# What are the valence bond weights of the three-centre four-electron MO wavefunction of Br₃⁻?

**Question**

I have two descriptions of the linear tribromide ion. In the molecular orbital (MO) description, four electrons fill the bonding and the nonbonding combination of three $p$ orbitals on the axis. In the valence bond (VB) description, I draw the resonance

$$\mathrm{Br{-}Br}\;\;\mathrm{Br^-}\quad\longleftrightarrow\quad\mathrm{Br^-}\;\;\mathrm{Br{-}Br}.$$

Both give me a charge of $-1/2$ on each end atom and zero in the middle. Are they the same wavefunction? If not, which VB structures does the Hückel determinant contain, and with what weights? When I multiply out the four occupied spin orbitals I get lost in the signs, so I would like to see every step.

**Answer**

They are different wavefunctions. With orthonormal atomic orbitals and equal Coulomb integrals, your two structures make up half of the Hückel determinant, and four further structures make up the other half. The signs become manageable once the four electrons are rewritten as two holes in a filled shell of six.

## Premises and conventions

1. **Basis.** The symmetric linear unit L–A–L has one real axial orbital on each atom: $\chi_1$ and $\chi_3$ on the ends, $\chi_2$ on the centre. The three orbitals are taken as orthonormal and hold four electrons. All other electrons form a frozen core.

2. **Charges.** Each bromine keeps three lone pairs in that core, so it is neutral with one electron in its axial orbital. An occupation $n_k$ of $\chi_k$ then means a charge $q_k=1-n_k$, in units of the elementary charge.

3. **Hamiltonian.** The Hamiltonian $H$ is a sum of one-electron terms, with no explicit electron repulsion. The orbital phases are chosen so that both neighbour integrals equal $\beta<0$, and the Hückel matrix is
$$h=\begin{pmatrix}\alpha&\beta&0\\ \beta&\alpha+\Delta&\beta\\ 0&\beta&\alpha\end{pmatrix}.$$
Your case of three equal Coulomb integrals is $\Delta=0$. The offset $\Delta$ allows the central site to differ from the ends.

4. **Operators.** The operator $a^\dagger_{k\sigma}$ creates an electron of spin $\sigma=\uparrow,\downarrow$ in $\chi_k$, and $a_{k\sigma}$ removes it. By premise 1 they obey the canonical fermion anticommutation rules. In particular, exchanging two creation operators changes the sign, and the square of one vanishes. The state $\lvert0\rangle$ is the bare core.

5. **Weights.** A VB structure is a normalised singlet with definite occupations $(n_1,n_2,n_3)$. Its weight is the squared modulus of its coefficient in the normalised wavefunction.

The results below hold under these premises. In particular, "covalent" and "ionic" refer to the orthonormal orbitals of premise 1.

## Step 1: The molecular orbitals

The matrix $h$ is unchanged when sites 1 and 3 are exchanged, so its eigenvectors can be chosen odd or even under that exchange. The odd vector is proportional to $(-1,0,1)$. The two terms in $\beta$ cancel in the middle row, and its energy is $\alpha$.

For an even vector $(u,v,u)$ of energy $\varepsilon$, the first two rows give

$$(\varepsilon-\alpha)\,u=\beta v,\qquad(\varepsilon-\alpha-\Delta)\,v=2\beta u.$$

Eliminating $u$ and $v$ leaves $(\varepsilon-\alpha)(\varepsilon-\alpha-\Delta)=2\beta^2$, with the roots

$$\varepsilon_\pm=\alpha+\frac{\Delta\pm R}{2},\qquad R=\sqrt{\Delta^2+8\beta^2}.$$

Since $R>\lvert\Delta\rvert$, the levels are ordered $\varepsilon_-<\alpha<\varepsilon_+$. They are the bonding, nonbonding and antibonding levels.

For the upper root, $v/u=(\Delta+R)/2\beta$, which is negative. Using $8\beta^2=(R+\Delta)(R-\Delta)$, we get

$$\frac{v^2}{2u^2}=\frac{R+\Delta}{R-\Delta}.$$

With the normalisation $2u^2+v^2=1$, the share of the antibonding orbital on the central atom is

$$p\equiv v^2=\frac12\left(1+\frac{\Delta}{R}\right).\tag{1}$$

For the lower root, replace $R$ by $-R$. The ratio $v/u$ becomes positive and the central share becomes $1-p$. The bonding, nonbonding and antibonding coefficient vectors are therefore

$$\begin{aligned}
\mathbf x&=\left(\sqrt{\tfrac p2},\ \sqrt{1-p},\ \sqrt{\tfrac p2}\right),\\
\mathbf y&=\left(-\tfrac1{\sqrt2},\ 0,\ \tfrac1{\sqrt2}\right),\\
\mathbf z&=\left(\sqrt{\tfrac{1-p}2},\ -\sqrt p,\ \sqrt{\tfrac{1-p}2}\right).
\end{aligned}\tag{2}$$

At $\Delta=0$ we have $p=1/2$ and $\mathbf z=(1/2,\,-1/\sqrt2,\,1/2)$.

Define $X^\dagger_\sigma=\sum_k x_k a^\dagger_{k\sigma}$, and likewise $Y^\dagger_\sigma$ and $Z^\dagger_\sigma$ from $\mathbf y$ and $\mathbf z$. By premise 3 and the Pauli principle, the ground state has the two lowest orbitals doubly occupied:

$$\lvert\Psi\rangle=X^\dagger_\uparrow Y^\dagger_\uparrow\,X^\dagger_\downarrow Y^\dagger_\downarrow\lvert0\rangle.\tag{3}$$

This is the Hückel determinant, with its overall sign fixed by writing the up-spin operators first.

## Step 2: Expand one spin at a time

Drop the spin label for a moment. In the product $X^\dagger Y^\dagger$, terms with both electrons on the same site vanish, and the other terms combine in pairs by anticommutation:

$$X^\dagger Y^\dagger=\sum_{i,j}x_iy_j\,a^\dagger_ia^\dagger_j=\sum_{i<j}(x_iy_j-x_jy_i)\,a^\dagger_ia^\dagger_j.$$

Label each pair of occupied sites by the site that it leaves empty, keeping cyclic order:

$$D^\dagger_1=a^\dagger_2a^\dagger_3,\qquad D^\dagger_2=a^\dagger_3a^\dagger_1,\qquad D^\dagger_3=a^\dagger_1a^\dagger_2.$$

The coefficient of $D^\dagger_1$ is $x_2y_3-x_3y_2$, and the other two follow by cyclic permutation. These are the components of the cross product $\mathbf x\times\mathbf y$.

The cross product of two orthonormal vectors is a unit vector perpendicular to both, so here it must be $\pm\mathbf z$. Inserting (2) fixes the sign:

$$\mathbf x\times\mathbf y=\left(\frac{\sqrt{1-p}}{\sqrt2},\ -\frac{\sqrt p}{2}-\frac{\sqrt p}{2},\ \frac{\sqrt{1-p}}{\sqrt2}\right)=\mathbf z.$$

Hence, for either spin,

$$X^\dagger_\sigma Y^\dagger_\sigma=\sum_k z_k\,D^\dagger_{k\sigma}.\tag{4}$$

The amplitude for finding site $k$ empty of a given spin is the coefficient of that site in the unoccupied orbital.

## Step 3: The determinant is two holes in the antibonding orbital

Inserting (4) into (3) for both spins gives nine terms:

$$\lvert\Psi\rangle=\sum_{k,l}z_kz_l\,\lvert k,l\rangle,\qquad\lvert k,l\rangle=D^\dagger_{k\uparrow}D^\dagger_{l\downarrow}\lvert0\rangle.\tag{5}$$

The determinant $\lvert k,l\rangle$ lacks an up-spin electron on site $k$ and a down-spin electron on site $l$. These nine determinants are orthonormal, because they occupy different sets of orthonormal spin orbitals.

Now introduce the filled shell of six electrons,

$$\lvert F\rangle=a^\dagger_{1\uparrow}a^\dagger_{2\uparrow}a^\dagger_{3\uparrow}\,a^\dagger_{1\downarrow}a^\dagger_{2\downarrow}a^\dagger_{3\downarrow}\lvert0\rangle.$$

Applying $a_{k\uparrow}$ turns the first triple into $D^\dagger_{k\uparrow}$. For $k=2$ the operator must pass one creation operator, and the resulting minus sign is absorbed by the cyclic order, since $-a^\dagger_1a^\dagger_3=a^\dagger_3a^\dagger_1$. Next, $a_{l\downarrow}$ passes the two remaining up-spin operators without a change of sign and turns the second triple into $D^\dagger_{l\downarrow}$.

Thus $\lvert k,l\rangle=a_{l\downarrow}a_{k\uparrow}\lvert F\rangle$, and the double sum in (5) factorises:

$$\boxed{\lvert\Psi\rangle=Z_\downarrow Z_\uparrow\lvert F\rangle}\tag{6}$$

The four-electron determinant equals the filled shell with both electrons removed from the antibonding orbital.

## Step 4: Collect the determinants into VB structures

Let $P^\dagger_m=a^\dagger_{m\uparrow}a^\dagger_{m\downarrow}$ create a lone pair on site $m$. As a product of two creation operators, it commutes with every creation operator. Let $(k,l,m)$ be a cyclic permutation of $(1,2,3)$.

**Both holes on one site.** One exchange of operators gives

$$\lvert k,k\rangle=a^\dagger_{l\uparrow}a^\dagger_{m\uparrow}a^\dagger_{l\downarrow}a^\dagger_{m\downarrow}\lvert0\rangle=-P^\dagger_lP^\dagger_m\lvert0\rangle.$$

This is a closed-shell singlet with site $k$ empty and lone pairs on the other two sites. There are three such ionic structures.

**Holes on different sites.** The two determinants with the same occupations are

$$\begin{aligned}
\lvert k,l\rangle&=a^\dagger_{l\uparrow}a^\dagger_{m\uparrow}a^\dagger_{m\downarrow}a^\dagger_{k\downarrow}\lvert0\rangle=-a^\dagger_{k\downarrow}a^\dagger_{l\uparrow}P^\dagger_m\lvert0\rangle,\\
\lvert l,k\rangle&=a^\dagger_{m\uparrow}a^\dagger_{k\uparrow}a^\dagger_{l\downarrow}a^\dagger_{m\downarrow}\lvert0\rangle=a^\dagger_{k\uparrow}a^\dagger_{l\downarrow}P^\dagger_m\lvert0\rangle.
\end{aligned}$$

Their normalised sum is

$$\lvert S_{kl}\rangle=\frac{\lvert k,l\rangle+\lvert l,k\rangle}{\sqrt2}=\frac{a^\dagger_{k\uparrow}a^\dagger_{l\downarrow}-a^\dagger_{k\downarrow}a^\dagger_{l\uparrow}}{\sqrt2}\,P^\dagger_m\lvert0\rangle.$$

This is a Heitler–London singlet pair between sites $k$ and $l$, with a lone pair on $m$. There are three such structures, and $S_{kl}=S_{lk}$. The normalised difference of the two determinants is a triplet component. It is absent from $\Psi$, because both determinants have the same coefficient $z_kz_l$ in (5).

The nine terms of (5) therefore reduce to six orthonormal singlets:

$$\lvert\Psi\rangle=\sum_kz_k^2\,\lvert k,k\rangle+\sqrt2\sum_{k<l}z_kz_l\,\lvert S_{kl}\rangle.\tag{7}$$

## Step 5: Read off the weights

By premise 5, the weights are the squares of the coefficients in (7):

$$\boxed{w_{kk}=z_k^4,\qquad w_{kl}=2z_k^2z_l^2\quad(k<l)}\tag{8}$$

They add up to $\left(\sum_kz_k^2\right)^2=1$. They are also the probabilities for placing two holes independently, each with the distribution $z_k^2$. The factor 2 counts the two ways of assigning the spins to different sites.

At $\Delta=0$, equation (7) reads

$$\lvert\Psi\rangle=-\tfrac12\big(\lvert S_{12}\rangle+\lvert S_{23}\rangle\big)+\tfrac12\lvert2,2\rangle+\tfrac{1}{2\sqrt2}\lvert S_{13}\rangle+\tfrac14\big(\lvert1,1\rangle+\lvert3,3\rangle\big).$$

Inserting (2) into (8), with the charges of premise 2, gives the full list.

| State | Occupations | Structure | Weight | At $\Delta=0$ |
|---|---|---|---|---|
| $S_{12}$ | 1, 1, 2 | Br–Br Br⁻ | $p(1-p)$ | **1/4** |
| $S_{23}$ | 2, 1, 1 | Br⁻ Br–Br | $p(1-p)$ | **1/4** |
| $\lvert2,2\rangle$ | 2, 0, 2 | Br⁻ Br⁺ Br⁻ | $p^2$ | **1/4** |
| $S_{13}$ | 1, 2, 1 | Br• Br⁻ Br• | $(1-p)^2/2$ | **1/8** |
| $\lvert1,1\rangle$ | 0, 2, 2 | Br⁺ Br⁻ Br⁻ | $(1-p)^2/4$ | **1/16** |
| $\lvert3,3\rangle$ | 2, 2, 0 | Br⁻ Br⁻ Br⁺ | $(1-p)^2/4$ | **1/16** |

The structure $S_{13}$ is the long-bond diradical, in which the electrons on the two end atoms are coupled to a singlet.

Premise 2 supplied the charge labels but did not enter the weights. If the neutral central atom A brings two electrons to $\chi_2$ instead of one, every central charge rises by one. The first row then reads L–A⁺ L⁻ and the third L⁻ A²⁺ L⁻, with the same weights at the same $p$.

## Step 6: Compare with the two-structure resonance

**Charges.** The central orbital holds one electron in the first two rows, none in the third and two in the last three. Its mean occupation is

$$\langle n_2\rangle=2p(1-p)+2(1-p)^2=2(1-p).$$

This agrees with the MO population $2x_2^2+2y_2^2$. By symmetry the ends share the remaining electrons equally, so $\langle n_1\rangle=\langle n_3\rangle=1+p$, and the mean charges are

$$\langle q_1\rangle=\langle q_3\rangle=-p,\qquad\langle q_2\rangle=2p-1.\tag{9}$$

At $p=1/2$ these are $(-1/2,\,0,\,-1/2)$. Your resonance function,

$$\lvert\Phi\rangle=\frac{\lvert S_{12}\rangle+\lvert S_{23}\rangle}{\sqrt2},$$

has the same mean charges, but its central atom is neutral in both terms. In $\Psi$ at $\Delta=0$, the central atom is positive with probability 1/4, neutral with probability 1/2 and negative with probability $1/8+1/16+1/16=1/4$. The charged contributions cancel in the mean, which is why your two sets of charges agree.

**Overlap.** From (7), $\langle\Phi\vert\Psi\rangle=2z_1z_2$. With (1) and (2),

$$\lvert\langle\Phi\vert\Psi\rangle\rvert^2=2p(1-p)=\frac12-\frac{\Delta^2}{2R^2}.\tag{10}$$

This is the combined weight of your two structures. It cannot exceed 1/2 for any $\Delta$, and it reaches that bound at $\Delta=0$.

**Energy.** Each term of $H$ that contains $\beta$ moves an electron to or from the centre, changing $n_2$ by one. Both structures in $\Phi$ have $n_2=1$, so these terms contribute nothing to its mean energy, and $\langle\Phi\vert H\vert\Phi\rangle=4\alpha+\Delta$. The determinant has the energy $2\varepsilon_-+2\alpha=4\alpha+\Delta-R$. Therefore

$$\langle\Phi\vert H\vert\Phi\rangle-\langle\Psi\vert H\vert\Psi\rangle=R.\tag{11}$$

In this orthonormal basis, the whole stabilisation $R$ comes from mixing your two structures with the other four.

## Numerical illustration: a model of Br₃⁻

Take an assumed resonance integral $\beta$ = −2.0 eV and an assumed offset $\Delta$ = −0.5 eV, which puts the central orbital below the end orbitals. The numbers that follow belong to this model. The value of $\alpha$ drops out of the weights, the charges and the energy difference.

These parameters give $R$ = 5.68 eV, and (1) gives $p$ = 0.456. The antibonding orbital has the coefficient 0.522 on each end and -0.675 on the centre. Equation (8) then yields the following weights.

| Structure | Number of structures | Weight of each | Combined weight |
|---|---|---|---|
| Br–Br Br⁻ and its mirror image | 2 | 0.2481 | 0.4961 |
| Br⁻ Br⁺ Br⁻ | 1 | 0.2079 | 0.2079 |
| Br• Br⁻ Br• | 1 | 0.1480 | 0.1480 |
| Br⁺ Br⁻ Br⁻ and its mirror image | 2 | 0.0740 | 0.1480 |

By (9), each end carries a mean charge of -0.456 and the centre carries -0.088. Lowering the central orbital moves the holes towards the ends. The weight of Br⁻ Br⁺ Br⁻ therefore falls below 1/4, while the long-bond weight rises above 1/8 and each structure with an empty end orbital rises above 1/16.

The combined weight of your two structures changes less than the weight of Br⁻ Br⁺ Br⁻, since (10) has no term linear in $\Delta$. In this model they account for 49.6 % of the determinant, and by (11) their resonance function lies 5.68 eV above it in energy.

The plot below shows the weights (8) as functions of $\Delta$ at fixed $\beta$ = −2.0 eV, summed over the structures with a neutral, a positive and a negative central atom. The combined weight of your two structures peaks at 1/2 at $\Delta=0$, where the other two curves cross at 1/4. Raising the central orbital favours Br⁻ Br⁺ Br⁻ and lowering it favours the three structures with a central Br⁻, so an offset of either sign reduces the share of your resonance pair.

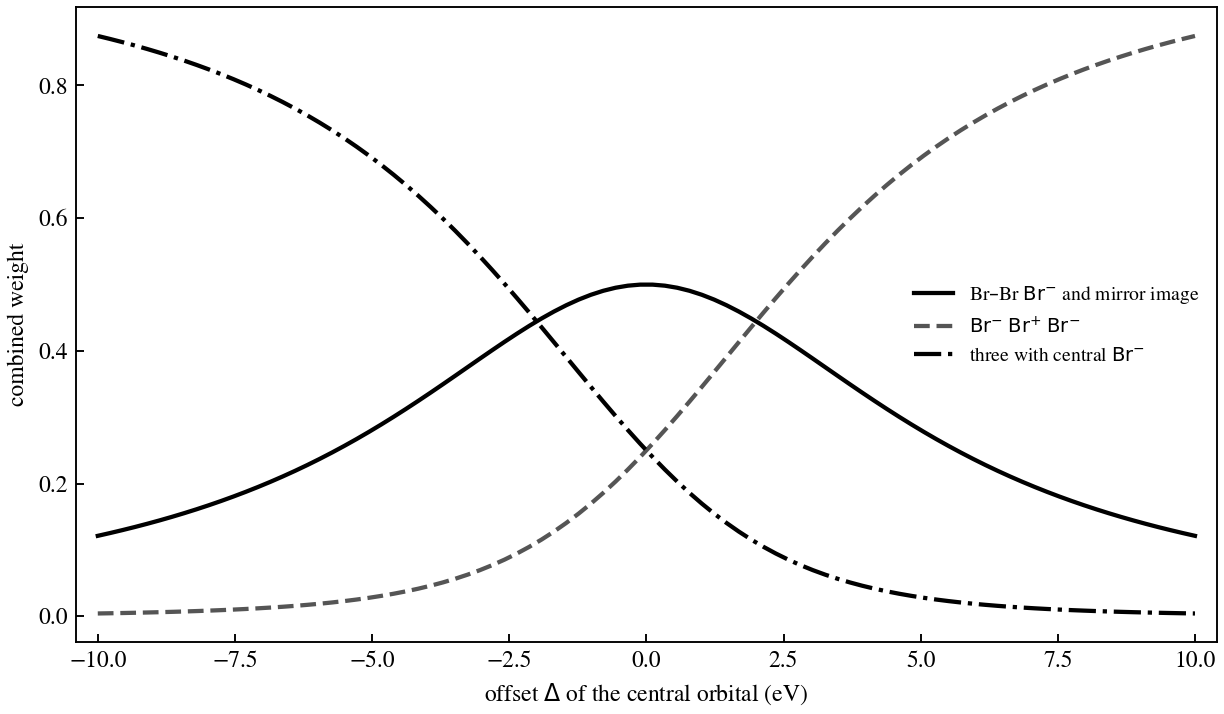

